# Smoothness versus decay: the Coulomb cusp and the $k^{-4}$ tail

**Problem.** An electron is bound in a central potential that behaves as $-Z/r$ near a nucleus.

(a) Find the slope of its ground-state orbital at the nucleus.

(b) Derive the Fourier transform of the orbital at large wave number.

(c) Deduce the tails of the momentum density and of the Compton profile.

(d) Find how the energy error of a plane-wave expansion depends on the cutoff.

(e) Evaluate the results for an independent-electron model of H⁻ and Li⁺.

## Premises and conventions

The treatment is nonrelativistic, and the nucleus is a fixed point charge $Z>0$ at the origin. We use Hartree atomic units: lengths are in Bohr radii $a_0$, energies are in hartrees $E_h$, and momentum equals wave number.

**P1.** The one-electron Hamiltonian is

$$h=-\tfrac12\nabla^2+V(r),\qquad V(r)=-\frac Zr+W(r).$$

The real function $W$ is smooth on $0\le r<\infty$, derivatives at $r=0$ being one-sided. There is a constant $C$ such that $|V(r)|\le C/r$ for all $r>0$.

**P2.** The lowest eigenvalue $\varepsilon$ of $h$ is nondegenerate and is separated from the rest of the spectrum by a gap $\gamma>0$.

**P3.** Its eigenfunction $\psi(r)$ is real, spherically symmetric and normalised, with $\psi_0\equiv\psi(0)>0$. As a function of the single variable $r$ it is smooth on $0\le r<\infty$, and it and each of its derivatives decay exponentially.

The Fourier transform and its inverse are

$$\tilde\psi(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\,\psi(\mathbf r)\,d^3r,\qquad \psi(\mathbf r)=\int e^{i\mathbf k\cdot\mathbf r}\,\tilde\psi(\mathbf k)\,\frac{d^3k}{(2\pi)^3}.$$

With $\|f\|^2=\int|f|^2d^3r$, Plancherel's theorem reads

$$\|f\|^2=\int|\tilde f|^2\frac{d^3k}{(2\pi)^3},\qquad \|\nabla f\|^2=\int k^2|\tilde f|^2\frac{d^3k}{(2\pi)^3}.$$

Primes denote derivatives with respect to $r$.

## (a) The cusp

For a spherically symmetric function the equation $h\psi=\varepsilon\psi$ is

$$-\tfrac12\psi''-\frac{\psi'}{r}-\frac Zr\,\psi+W\psi=\varepsilon\psi .$$

Multiply by $r$ and let $r\to0$. By P1 and P3 the functions $\psi''$, $W\psi$ and $\psi$ are bounded near the origin, so their terms drop out. What remains is $-\psi'(0)-Z\psi_0=0$, which is Kato's cusp condition:

$$\boxed{\psi'(0)=-Z\psi_0},\qquad \psi(r)=\psi_0\left[1-Zr+O(r^2)\right].\tag{1}$$

Along the $x$ axis the orbital is $\psi_0(1-Z|x|+\dots)$. It is therefore continuous in three dimensions, but its slope jumps by $-2Z\psi_0$ on passing through the nucleus. The function $W$ does not appear in the ratio $\psi'(0)/\psi_0$.

## (b) The tail of the transform

**Step 1: reduction to one dimension.** The angular integral of $e^{-i\mathbf k\cdot\mathbf r}$ is $4\pi\sin(kr)/(kr)$. With $u(r)=r\psi(r)$,

$$\tilde\psi(k)=\frac{4\pi}{k}\,S[u],\qquad S[f]\equiv\int_0^\infty f(r)\sin kr\,dr.\tag{2}$$

**Step 2: integration by parts.** Let $f$ be smooth and decay exponentially together with its derivatives, so that boundary terms at infinity vanish. One integration by parts gives

$$S[f]=\frac{f(0)}{k}+\frac1k\int_0^\infty f'\cos kr\,dr,$$

and hence the bound

$$|S[f]|\le\frac1k\left(|f(0)|+\int_0^\infty|f'|\,dr\right).\tag{3}$$

A second integration by parts has no boundary term, because $\sin kr$ vanishes at $r=0$. It gives the recursion

$$S[f]=\frac{f(0)}{k}-\frac{S[f'']}{k^2}.\tag{4}$$

**Step 3: iteration.** By P3 we may apply (4) to $u$, $u''$ and $u^{(4)}$ in turn:

$$S[u]=\frac{u(0)}{k}-\frac{u''(0)}{k^3}+\frac{u^{(4)}(0)}{k^5}-\frac{S[u^{(6)}]}{k^6}.$$

By (3) the last term is $O(k^{-7})$. Leibniz's rule for $u=r\psi$ gives $u(0)=0$ and $u^{(m)}(0)=m\,\psi^{(m-1)}(0)$ for $m\ge1$. Insertion in (2) yields

$$\tilde\psi(k)=-\frac{8\pi\psi'(0)}{k^4}+\frac{16\pi\psi'''(0)}{k^6}+O(k^{-8}).\tag{5}$$

Continuing the recursion produces the general term

$$(-1)^m\,\frac{8\pi m\,\psi^{(2m-1)}(0)}{k^{2m+2}},\qquad m=1,2,\dots$$

This is the link between smoothness and decay. The even powers $r^{2m}=(x^2+y^2+z^2)^m$ in the Taylor expansion of $\psi$ are polynomials in the coordinates, and they contribute nothing to the expansion in $1/k$. The odd powers are not smooth at the origin, and the lowest one present, $r^{2m-1}$, sets the decay $k^{-2m-2}$. If every odd derivative vanished at the origin, the transform would fall faster than any power of $k$.

**Step 4: insertion of the cusp.** Equations (1) and (5) give

$$\boxed{\tilde\psi(k)=\frac{8\pi Z\psi_0}{k^4}\left[1+O(k^{-2})\right]}\tag{6}$$

**Step 5: the same coefficient from distributions.** For smooth $v(r)$, write $v/r=v(0)/r+[v-v(0)]/r$. The first part obeys $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$. The second part is bounded and has a bounded gradient near the origin, so its flux through a shrinking sphere vanishes and it yields no delta function. Thus, in the sense of distributions,

$$\nabla^2\frac{v}{r}=\frac{v''}{r}-4\pi v(0)\,\delta^3(\mathbf r).$$

Apply this first to $v=u$, for which $u(0)=0$, and then to $v=u''$, for which $u''(0)=-2Z\psi_0$:

$$\nabla^4\psi=8\pi Z\psi_0\,\delta^3(\mathbf r)+\frac{u^{(4)}}{r}.\tag{7}$$

The transform of the left side is $k^4\tilde\psi$, and that of the delta function is $1$. The last term is integrable over space, so its transform tends to zero by the Riemann–Lebesgue lemma. Hence $k^4\tilde\psi\to8\pi Z\psi_0$, in agreement with (6). The coefficient of the tail is the weight of the delta function in $\nabla^4\psi$.

## (c) Momentum density and Compton profile

The momentum density is $n(k)=|\tilde\psi(k)|^2/(2\pi)^3$. By Plancherel's theorem its integral over $\mathbf k$ is $1$. Squaring (6) and using $64\pi^2/(2\pi)^3=8/\pi$ gives

$$\boxed{n(k)=\frac{8Z^2\psi_0^2}{\pi k^8}\left[1+O(k^{-2})\right]}\tag{8}$$

The integrand of the moment $\langle k^m\rangle=4\pi\int_0^\infty k^{m+2}n\,dk$ therefore behaves as $k^{m-6}$. For $m\ge0$ the moment is finite if $m<5$ and diverges if $m\ge5$.

We define the Compton profile $J(q)$ as the probability density of one Cartesian component of the momentum, $k_z=q$. It is the integral of $n$ over the plane $k_z=q$. In that plane $k^2=q^2+k_\perp^2$, so that $k_\perp dk_\perp=k\,dk$ and

$$J(q)=2\pi\int_0^\infty n\,k_\perp\,dk_\perp=2\pi\int_{|q|}^\infty k\,n(k)\,dk.\tag{9}$$

For large $|q|$ the whole range of integration lies in the region where (8) applies. The leading term integrates to $16Z^2\psi_0^2/(6q^6)$, and the remainder of $n$, which is $O(k^{-10})$, integrates to $O(q^{-8})$. Therefore

$$\boxed{J(q)=\frac{8Z^2\psi_0^2}{3q^6}\left[1+O(q^{-2})\right]}\tag{10}$$

## (d) Energy error of a plane-wave expansion

Let $B_K$ be the space of square-integrable functions, defined on all space, whose transforms vanish for $k>K$. The cutoff energy is $E_{\rm cut}=K^2/2$. The variational energy $\varepsilon_K$ is the infimum of $\langle f|h|f\rangle$ over normalised $f$ in $B_K$. Define

$$Q[f]=\langle f|h-\varepsilon|f\rangle=\tfrac12\|\nabla f\|^2+\langle f|V|f\rangle-\varepsilon\|f\|^2 ,$$

so that $\varepsilon_K-\varepsilon$ is the infimum of $Q[f]$ over the same functions. The form $Q$ has three properties:

- $Q[f]\ge0$, because $\varepsilon$ is the bottom of the spectrum.
- $Q[f+c\psi]=Q[f]$ for any constant $c$, because $(h-\varepsilon)\psi=0$.
- $Q[w]\ge\gamma\|w\|^2$ for $w$ orthogonal to $\psi$, by P2.

Hardy's inequality in three dimensions states that $\|f/r\|\le2\|\nabla f\|$ when $f$ and $\nabla f$ are square-integrable. Together with P1 it gives

$$\|Vf\|\le2C\,\|\nabla f\|.\tag{11}$$

We first estimate the part of $\psi$ that the cutoff removes, and then bound $\varepsilon_K-\varepsilon$ from both sides.

**Step 1: the removed part.** Write $\psi=\psi_<+\chi$, where $\psi_<$ contains the Fourier components with $k\le K$ and $\chi$ those with $k>K$. By (8) the kinetic energy of $\chi$ is

$$T_K=\tfrac12\|\nabla\chi\|^2=2\pi\int_K^\infty k^4n(k)\,dk=\frac{16Z^2\psi_0^2}{3K^3}+O(K^{-5}).\tag{12}$$

Thus $\|\nabla\chi\|=O(K^{-3/2})$. Every component of $\chi$ has $k>K$, so Plancherel's theorem gives

$$\|\chi\|\le\frac{\|\nabla\chi\|}{K}=O(K^{-5/2}).$$

The Cauchy–Schwarz inequality and (11) then bound the potential energy:

$$|\langle\chi|V|\chi\rangle|\le2C\,\|\nabla\chi\|\,\|\chi\|=O(K^{-4}).$$

The term $\varepsilon\|\chi\|^2$ is $O(K^{-5})$, and so

$$Q[\chi]=T_K+O(K^{-4}).\tag{13}$$

**Step 2: upper bound.** Take the normalised $\psi_<$ as a trial function. Since $\psi_<=\psi-\chi$, the second property of $Q$ gives $Q[\psi_<]=Q[\chi]$. The two parts of $\psi$ are orthogonal, so $\|\psi_<\|^2=1-\|\chi\|^2$. Hence

$$\varepsilon_K-\varepsilon\le\frac{Q[\chi]}{1-\|\chi\|^2}=T_K+O(K^{-4}).\tag{14}$$

**Step 3: lower bound.** We must show that readjusting the components below the cutoff cannot change the leading term. By (14), for large $K$ it suffices to consider normalised $f$ in $B_K$ with $Q[f]\le2T_K$. Write $f=c\psi+w$ with $w$ orthogonal to $\psi$, and choose the phase of $f$ so that $c\ge0$. Then $Q[w]=Q[f]=O(K^{-3})$, and the gap gives

$$\|w\|^2\le\frac{Q[w]}{\gamma}=O(K^{-3}),\qquad c^2=1-\|w\|^2=1-O(K^{-3}).$$

The definition of $Q$ and (11) imply

$$\tfrac12\|\nabla w\|^2\le Q[w]+|\varepsilon|\,\|w\|^2+2C\,\|\nabla w\|\,\|w\|.$$

The last term is at most $\tfrac14\|\nabla w\|^2+4C^2\|w\|^2$. Moving the gradient to the left gives

$$\tfrac14\|\nabla w\|^2\le Q[w]+\left(|\varepsilon|+4C^2\right)\|w\|^2=O(K^{-3}).$$

Because $f$ has no components above $K$, those of $w$ must cancel those of $c\psi$. Hence $w=w_<-c\chi$ with $w_<$ in $B_K$. The functions $w_<$ and $\chi$ occupy disjoint regions of $\mathbf k$ space, so their overlap and their kinetic cross term vanish, and

$$Q[w]=Q[w_<]+c^2Q[\chi]-2c\,\mathrm{Re}\,\langle w_<|V|\chi\rangle .$$

The first term is not negative. The second is $T_K+O(K^{-4})$ by (13). For the third, (11) and $\|\nabla w_<\|\le\|\nabla w\|$ give

$$|\langle w_<|V|\chi\rangle|\le2C\,\|\nabla w\|\,\|\chi\|=O(K^{-4}).$$

The constants in these estimates do not depend on $f$, so

$$\varepsilon_K-\varepsilon\ge T_K-O(K^{-4}).\tag{15}$$

**Step 4: result.** The bounds (14) and (15) have the same leading term (12). With $K^3=(2E_{\rm cut})^{3/2}$,

$$\boxed{\varepsilon_K-\varepsilon=\frac{16Z^2\psi_0^2}{3K^3}+O(K^{-4})=\frac{4\sqrt2}{3}\,\frac{Z^2\psi_0^2}{E_{\rm cut}^{3/2}}+O(E_{\rm cut}^{-2})}\tag{16}$$

Under P1–P3, the single quantity $Z^2\psi_0^2$ thus fixes the leading terms of (8), (10) and (16). In ordinary units, with $k$ and $q$ as wave numbers and $E_{\rm cut}=\hbar^2K^2/2m_e$, the cusp is $\psi=\psi_0(1-Zr/a_0+\dots)$ and the leading terms are

$$\tilde\psi\simeq\frac{8\pi Z\psi_0}{a_0k^4},\qquad n\simeq\frac{8Z^2\psi_0^2}{\pi a_0^2k^8},\qquad J\simeq\frac{8Z^2\psi_0^2}{3a_0^2q^6},$$

$$\varepsilon_K-\varepsilon\simeq\frac{4\sqrt2}{3}\,Z^2a_0^3\psi_0^2\left(\frac{E_h}{E_{\rm cut}}\right)^{3/2}E_h .$$

## (e) Numerical illustration: H⁻ and Li⁺

**The model.** We assume that the two electrons move independently, with Hamiltonian $h(1)+h(2)$, and form a spin singlet with spatial part $\psi(r_1)\psi(r_2)$. This product has no cusp where the electrons meet. Their repulsion is represented by screening, for which we assume the Hulthén potential

$$V(r)=-\frac{2\lambda Z}{e^{2\lambda r}-1},\qquad 0<\lambda<Z.$$

The function $V+Z/r$ is smooth, with value $\lambda Z$ at the origin. Since $e^x-1\ge x$, P1 holds with $C=Z$. Put $\alpha=Z-\lambda$ and $\beta=Z+\lambda$, and take

$$\psi(r)=\psi_0\,\frac{e^{-\alpha r}-e^{-\beta r}}{2\lambda r}=\psi_0\,e^{-Zr}\,\frac{\sinh\lambda r}{\lambda r}.\tag{17}$$

Differentiation gives $\tfrac12(u''-\alpha^2u)=-Z\psi_0e^{-\beta r}=Vu$, so $\psi$ is an eigenfunction with $\varepsilon=-\alpha^2/2$. It has no node and is therefore the nondegenerate ground state. Because $V$ vanishes at infinity, the spectrum below zero is discrete, and P2 holds. The second form in (17) shows P3 and the cusp (1).

The radial density is

$$P(r)=4\pi u^2=A\left(e^{-2\alpha r}-2e^{-2Zr}+e^{-2\beta r}\right),\qquad A=\frac{\pi\psi_0^2}{\lambda^2}.$$

Its integral is $A\lambda^2/(\alpha\beta Z)$, so normalisation requires $\psi_0^2=\alpha\beta Z/\pi$.

**Choice of $\lambda$.** We minimise the expectation value, in the product state, of the two-electron Coulomb Hamiltonian

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}.$$

The kinetic energy per electron is $2\pi\int_0^\infty u'^2dr=\alpha\beta/2$. Frullani's integral, $\int_0^\infty(e^{-sr}-e^{-tr})\,dr/r=\ln(t/s)$ for $s,t>0$, gives $\langle1/r\rangle=A\ln(Z^2/\alpha\beta)$. By the shell theorem and the same integral, the repulsion is

$$U=2\int_0^\infty\frac{P(r)}{r}\int_0^rP(s)\,ds\,dr=A^2\left[\frac{g(\alpha)}{\alpha}-\frac{2g(Z)}{Z}+\frac{g(\beta)}{\beta}\right],$$

$$g(t)=\ln\frac{Z^2(\alpha+t)(\beta+t)}{\alpha\beta\,(Z+t)^2}.$$

The function to be minimised numerically is

$$\langle H\rangle=\alpha\beta-2ZA\ln\frac{Z^2}{\alpha\beta}+U.\tag{18}$$

**Momentum space.** Since $S[e^{-\alpha r}]=k/(k^2+\alpha^2)$ and $D\equiv\beta^2-\alpha^2=4Z\lambda$, equation (2) gives

$$\tilde\psi(k)=\frac{8\pi Z\psi_0}{(k^2+\alpha^2)(k^2+\beta^2)}=\frac{8\pi Z\psi_0}{k^4}\left[1-\frac{\alpha^2+\beta^2}{k^2}+O(k^{-4})\right],\tag{19}$$

which confirms (6). Partial fractions in the variable $k^2$ turn (9) into

$$J(q)=\frac{8Z^2\psi_0^2}{D^2}\left[\frac1{q^2+\alpha^2}+\frac1{q^2+\beta^2}-\frac2D\ln\frac{q^2+\beta^2}{q^2+\alpha^2}\right].\tag{20}$$

The two electrons together have momentum density $2n$ and Compton profile $2J$. If each electron is restricted to $B_K$, the model Hamiltonian remains a sum of two one-electron operators, so its energy error is $\Delta E=2(\varepsilon_K-\varepsilon)$.

**Values.** All entries are in atomic units and belong to the model. The last three rows divide (19), (20) and the integral in (12) by their leading terms, at $k=q=K=$ 20.

| Quantity | H⁻ | Li⁺ |
|---|---|---|
| $Z$ | 1 | 3 |
| $\lambda$ at the minimum of (18) | 0.713 | 1.28 |
| $\langle H\rangle$ at the minimum | −0.4878 | −7.233 |
| $\psi_0^2$ | 0.157 | 7.02 |
| $\alpha^2+\beta^2$ | 3.02 | 21.3 |
| $\lim k^4\tilde\psi=8\pi Z\psi_0$ | 9.95 | 200 |
| $\lim 2nk^8=16Z^2\psi_0^2/\pi$ | 0.798 | 322 |
| $\lim 2Jq^6=16Z^2\psi_0^2/3$ | 0.836 | 337 |
| $\lim\Delta E\,E_{\rm cut}^{3/2}=8\sqrt2\,Z^2\psi_0^2/3$ | 0.591 | 238 |
| $\tilde\psi$ over its leading term | 0.993 | 0.949 |
| $J$ over its leading term | 0.989 | 0.925 |
| $T_K$ over its leading term | 0.991 | 0.939 |

All six ratios lie below $1$, because the denominator in (19) exceeds $k^4$. They lie further below it for Li⁺, which has the larger $\alpha^2+\beta^2$.

The transform $\tilde\psi(k)$ of (19) is plotted on logarithmic axes for both ions, at the tabulated values of $\lambda$, together with its leading term (6). Each curve approaches from below a straight line of slope $-4$, whose height is fixed by $Z\psi_0$ alone. The tail takes over only for $k$ well above $\beta$, which is 1.71 for H⁻ and 4.28 for Li⁺, so the more compact Li⁺ orbital reaches it later.

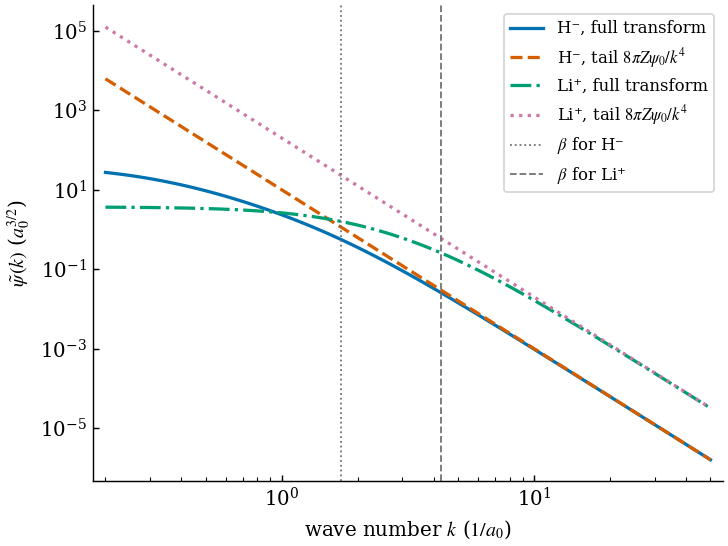

The leading term of $\Delta E$ equals a target $\eta$ at

$$E_{\rm cut}=\left(\frac{8\sqrt2\,Z^2\psi_0^2}{3\eta}\right)^{2/3}.$$

For $\eta=$ 0.001 $E_h$ this cutoff is **70.4 $E_h$ for the H⁻ model** and **3840 $E_h$ for the Li⁺ model**. The quantity $Z^2\psi_0^2$ is 403 times as large for Li⁺, and the cutoff is larger by the $2/3$ power of that number, a factor of 54.6.